# Finding the number of bilayers in a mirror

These are calculated reflectances of molybdenum/silicon mirrors on silicon, at normal incidence, with round model indices and sharp interfaces. Each point along a curve is a mirror with a different bilayer period $L$. One stack has an unknown number of bilayers, $N_X$.

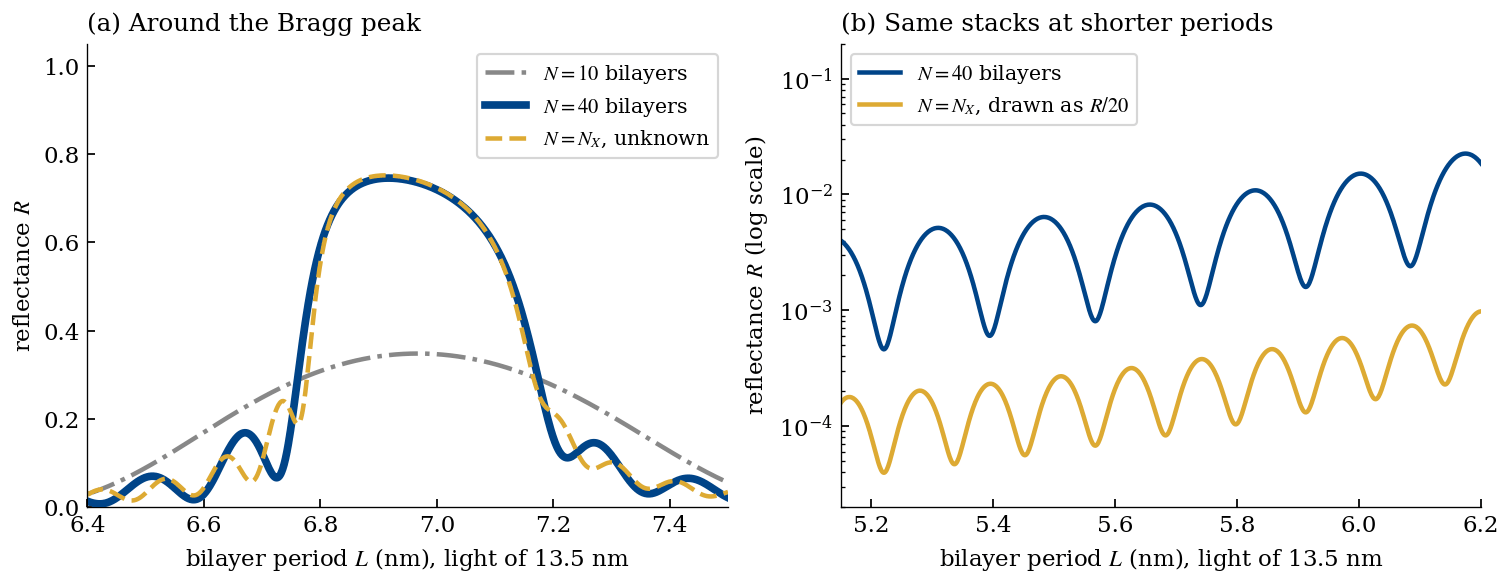

1. **The peak gives only a rough answer.** In (a), the yellow top lies far above the grey one but almost on the blue one. Near the peak, reflection turns the light back before much reaches the bottom, so extra bilayers hardly count.

2. **The ripples carry the count.** In (b), away from the peak, light reaches the bottom and returns to interfere with light reflected near the top. The round trip through $N$ bilayers is proportional to $NL$, so the ripple spacing in $L$ varies as $1/N$.

3. **Two shared minima make a ruler.** Both curves dip near $L=5.22$ and $5.91$ nm. Count the ripple spacings between these dips on each curve. Then

$$N_X=40\times\frac{\text{yellow count}}{\text{blue count}}=60.$$

4. **The ripple depth agrees.** Dividing by 20 only shifts a curve on a log scale, so depths can be compared directly. Yellow's ripples are shallower: absorption over the longer path weakens the returning wave.